# The melting voltage of a bridging metal whisker

A metal whisker grows from one plated pad, touches its neighbour and carries a current. Joule heat warms it, and the two pads take the heat away. Which steady voltage brings the midpoint of the whisker to its melting temperature?

**Predict.** Make the whisker twice as long, or twice as thick. Which way does this voltage move? Write down your guess before you read on.

## The model and the claim

The whisker is a solid metal wire of length $\ell$ and uniform cross-section $A$, along the $x$ axis from $-\ell/2$ to $\ell/2$. It stands in vacuum. The premises are these:

- Both ends are held at the temperature $T_0$.
- No heat leaves through the side, so radiation is omitted as well as gas conduction.
- Temperature and electric potential are uniform over each cross-section, and the state is steady.
- Thermoelectric effects are omitted.
- The electrical conductivity $\sigma(T)$ is positive and depends on temperature alone. The thermal conductivity $\kappa$ obeys the Wiedemann-Franz law with the Sommerfeld value of the Lorenz number:

$$\kappa=L_0\,\sigma\,T,\qquad L_0=\frac{\pi^2}{3}\left(\frac{k_B}{e}\right)^2 .$$

Here $T$ is the absolute temperature, $k_B$ the Boltzmann constant and $e$ the elementary charge. The voltage $V$ is taken between the two ends of the whisker, so it contains no drop at the contacts. With $T_m$ as the melting temperature, the claim is

$$\boxed{V_m=2\sqrt{L_0\left(T_m^2-T_0^2\right)}}$$

"Melting voltage" means the voltage at which the midpoint, still solid, reaches $T_m$. Neither $\ell$ nor $A$ appears in the formula. Two derivations follow.

## Route 1: use the potential as the coordinate

Let the current $I>0$ flow towards $+x$. Let $Q(x)$ be the heat flow through a cross-section, positive towards $+x$. Ohm's law and Fourier's law read

$$I=-\sigma A\frac{d\phi}{dx},\qquad Q=-\kappa A\frac{dT}{dx}.$$

The zero of the potential $\phi$ is chosen halfway between the potentials of the ends. The left end is then at $+V/2$ and the right end at $-V/2$.

**Predict.** A slice of thickness $dx$ receives Joule heat. What must happen to $Q$ across the slice, and which combination of $Q$ and $\phi$ stays constant?

**Continue.** The Joule heat per unit length is $-I\,d\phi/dx$. In the steady state the slice passes it all on:

$$\frac{dQ}{dx}=-I\frac{d\phi}{dx}.$$

Since $I$ is the same in every cross-section,

$$Q+I\phi=\text{constant}=I c ,$$

where $c$ is an unknown constant with the dimension of a voltage.

**Predict.** Divide Fourier's law by Ohm's law. Which quantities cancel?

**Continue.** The area cancels, and so does the step $dx$. Ohm's law makes $\phi$ fall steadily along the whisker, so $\phi$ can serve as the coordinate in place of $x$:

$$\frac{Q}{I}=\frac{\kappa}{\sigma}\frac{dT}{d\phi}=L_0T\frac{dT}{d\phi}.$$

The conductivity has dropped out too, through the Wiedemann-Franz law. Insert this into the conserved sum:

$$L_0T\frac{dT}{d\phi}+\phi=c .$$

Integration over $\phi$ gives

$$\frac{L_0T^2}{2}+\frac{\phi^2}{2}-c\,\phi=\text{constant}.$$

**Predict.** Both ends have the temperature $T_0$. What does this say about $c$?

**Continue.** Write the last equation at $\phi=+V/2$ and at $\phi=-V/2$, then subtract. The terms in $T_0^2$ and $V^2$ cancel and leave $cV=0$. Since $V$ is not zero, $c=0$. The value at either end fixes the remaining constant:

$$T^2=T_0^2+\frac{1}{L_0}\left(\frac{V^2}{4}-\phi^2\right).$$

The temperature is highest at $\phi=0$. It remains to find where that point lies. Ohm's law gives $dx=-(A/I)\,\sigma\,d\phi$. The profile $T(\phi)$ is even in $\phi$, so $\sigma(T(\phi))$ is even as well. Equal lengths of whisker therefore lie on the two sides of $\phi=0$, and the hottest point is the midpoint. Its temperature $T_p$ obeys

$$T_p^2=T_0^2+\frac{V^2}{4L_0}.$$

Set $T_p=T_m$ and solve for the positive voltage. This is the boxed result.

## Route 2: integrate the heat equation, then add up the voltage

This route starts again from the premises and does not use the potential as a coordinate. Let $j=I/A>0$ be the current density and $q=-\kappa\,dT/dx$ the heat flux. Joule heating per unit volume is $j^2/\sigma$, so the steady heat balance is

$$\frac{dq}{dx}=\frac{j^2}{\sigma}.$$

**Predict.** The ends are equally warm. How many points of zero heat flux does the whisker have, and is such a point hot or cold?

**Continue.** The temperature starts and finishes at $T_0$, so its slope vanishes somewhere between the ends. There $q=0$. The right side of the heat balance is positive, so $q$ rises with $x$ and has one zero. To the left of it $q<0$ and the temperature climbs; to the right $q>0$ and the temperature falls. The point is therefore the maximum. Call its position $x_p$ and its temperature $T_p$.

**Predict.** The heat equation contains the unknown function $\sigma(T)$. By what could you multiply it so that $\sigma$ disappears?

**Continue.** Multiply by $q$, and replace $q$ on the right by $-\kappa\,dT/dx$:

$$q\frac{dq}{dx}=-\frac{\kappa}{\sigma}\,j^2\frac{dT}{dx}=-L_0j^2\,T\frac{dT}{dx}.$$

Both sides are now derivatives of squares. Integrate from the peak, where $q=0$ and $T=T_p$:

$$q^2=L_0j^2\left(T_p^2-T^2\right).$$

On the right of the peak the positive root applies, $q=j\sqrt{L_0(T_p^2-T^2)}$. On the left the flux has the same size and the opposite sign.

**Where is the peak?** Fourier's law gives $dx=-\kappa\,dT/q$. The length of the right part is

$$\frac{\ell}{2}-x_p=\frac{1}{j\sqrt{L_0}}\int_{T_0}^{T_p}\frac{\kappa(T)\,dT}{\sqrt{T_p^2-T^2}} .$$

The left part yields the same integral, because its end is also at $T_0$. The two parts are equally long, so $x_p=0$.

**Predict.** The voltage over the right half is the integral of the field $j/\sigma$ over $x$. Change the variable from $x$ to $T$. Which factors survive?

**Continue.** With $dx=-\kappa\,dT/q$,

$$\frac{V}{2}=\int_0^{\ell/2}\frac{j}{\sigma}\,dx=\int_{T_0}^{T_p}\frac{j\,\kappa}{\sigma\,q}\,dT=\sqrt{L_0}\int_{T_0}^{T_p}\frac{T\,dT}{\sqrt{T_p^2-T^2}} .$$

The current density has cancelled, and the ratio $\kappa/\sigma$ has become $L_0T$. The integrand grows without bound at $T_p$, but as an inverse square root, so the integral converges. An antiderivative is $-\sqrt{T_p^2-T^2}$, hence

$$\frac{V}{2}=\sqrt{L_0\left(T_p^2-T_0^2\right)} .$$

Double this and set $T_p=T_m$. The boxed result appears again.

## What each route assumes

Both routes use the steady state, the insulated side, the omission of thermoelectric effects, uniform conditions over each cross-section, and the Wiedemann-Franz law with one constant $L_0$ at all temperatures from $T_0$ to $T_m$. Neither needs a formula for $\sigma(T)$. They differ in where the other premises enter.

| Premise | Route 1 | Route 2 |
|---|---|---|
| Equal end temperatures | make the constant $c$ vanish | give both halves the same integration limits |
| Uniform area | places the peak at the midpoint | makes $j$ constant and places the peak at the midpoint |
| $\sigma$ depends on $T$ alone | places the peak at the midpoint | places the peak at the midpoint |
| Electric potential | serves as the coordinate | is found at the end, by integrating the field |

**Predict.** Let the whisker taper. Does the relation between voltage and peak temperature change?

**Continue.** In Route 1 the area cancelled before the integration, so the formula for $T_p$ stands. What can be lost is the position: the peak lies at $\phi=0$, which need not be halfway along the length. Route 2 agrees once $q$ and $j$ are replaced by $Q$ and $I$. The heat balance becomes $dQ/dx=I^2/(\sigma A)$, and multiplication by $Q=-\kappa A\,dT/dx$ removes $A$.

## Numbers for a model whisker

Take a model metal whisker with its ends at 300 K and an assumed melting temperature of 700 K. The Lorenz number is 2.44 × 10⁻⁸ V²/K², and the formula gives

$V_m$ = 0.198 V.

To see how the size cancels, assume also a resistivity $\rho=1/\sigma$ proportional to $T$, with the value $\rho_0$ = 100 Ω nm at $T_0$. Then $\kappa=L_0T_0/\rho_0$ is constant, and the length integral of Route 2 can be done:

$$j\,\ell=\frac{2\kappa}{\sqrt{L_0}}\,\theta,\qquad \theta=\arccos\frac{T_0}{T_m}.$$

The heat equation becomes $\kappa\,d^2T/dx^2=-j^2\rho_0T/T_0$. Its solution with the peak $T_m$ at the centre and $T_0$ at the ends is $T=T_m\cos(2\theta x/\ell)$. The average of the cosine over the length is $\sin\theta/\theta$, so the hot resistance is

$$R=\frac{\rho_0\,\ell}{A}\,\frac{T_m}{T_0}\,\frac{\sin\theta}{\theta}.$$

**Predict.** Double the length, then double the radius. What happens to the resistance, the current and their product?

| Length (µm) | Radius (µm) | Hot resistance (Ω) | Current (mA) | Product (V) |
|---|---|---|---|---|
| 200 | 1 | 11.9 | 16.6 | 0.198 |
| 400 | 1 | 23.8 | 8.31 | 0.198 |
| 400 | 2 | 5.95 | 33.2 | 0.198 |

**Continue.** The resistance scales as $\ell/A$ and the current as $A/\ell$. Their product keeps its value. A thicker whisker needs more current to reach $T_m$, at the same voltage.

## Two questions to finish

**1. Apply half the melting voltage. Does the midpoint make half of its temperature rise?**

No. The voltage enters as a square, and so does the temperature. Half the voltage produces one quarter of the rise in $T^2$:

$$T_p^2=T_0^2+\frac{T_m^2-T_0^2}{4}.$$

For the model whisker $T_p$ = 436 K. This is 34.0 % of the full rise above $T_0$.

How does the midpoint temperature climb as the voltage is raised towards $V_m$? The plot shows $T_p$ against $V/V_m$ for the model whisker, with both ends held at 300 K and a melting temperature of 700 K, beside a straight line for a rise proportional to the voltage. The curve starts flat and steepens, so at half the melting voltage it lies well below the line, and the two meet again at $V_m$.

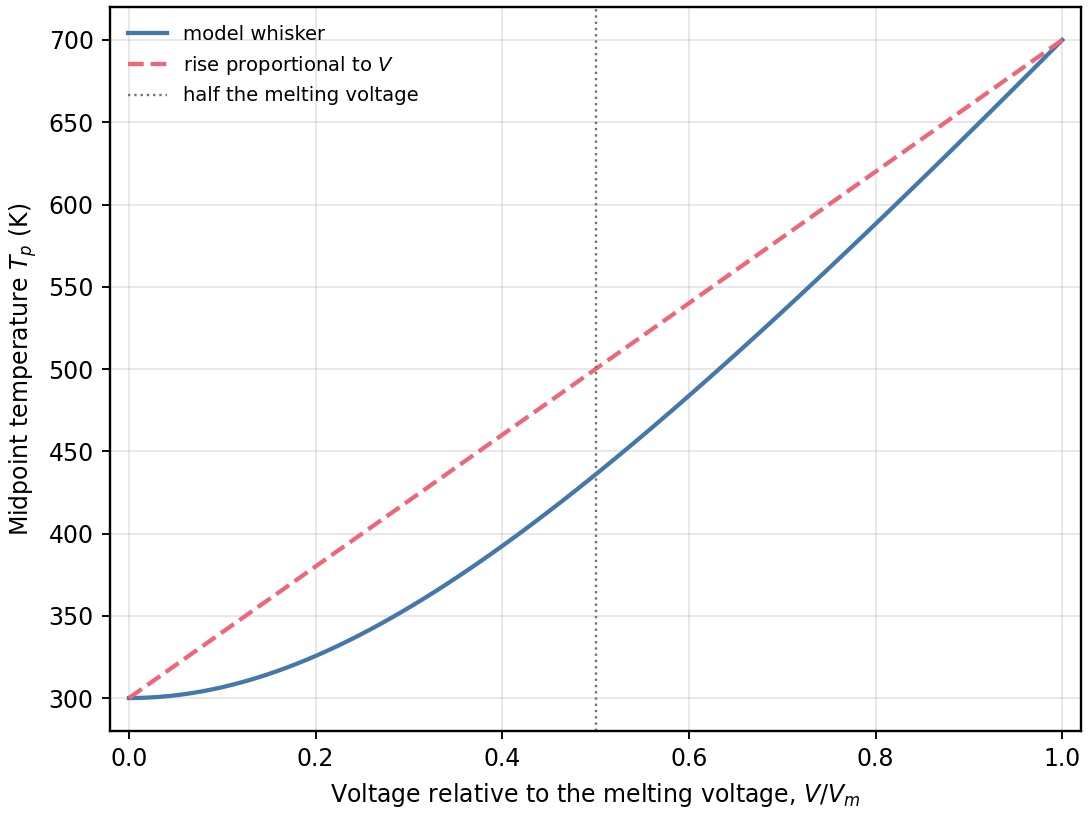

**2. One pad runs hotter than the other. What is the voltage that brings the hottest point to $T_m$?**

Let the ends be at $T_1$ and $T_2$, both below $T_m$, with the hottest point inside the whisker. Route 2 gives the voltage on each side of the peak separately, each with its own end temperature. The sum is

$$V=\sqrt{L_0\left(T_m^2-T_1^2\right)}+\sqrt{L_0\left(T_m^2-T_2^2\right)} .$$

With one end at 300 K and the other at 400 K, the model whisker needs 0.189 V. This is less than $V_m$ for two ends at 300 K, because the term of the hotter end is smaller. For $T_1=T_2=T_0$ the two terms are equal and their sum is again

$$V_m=2\sqrt{L_0\left(T_m^2-T_0^2\right)} .$$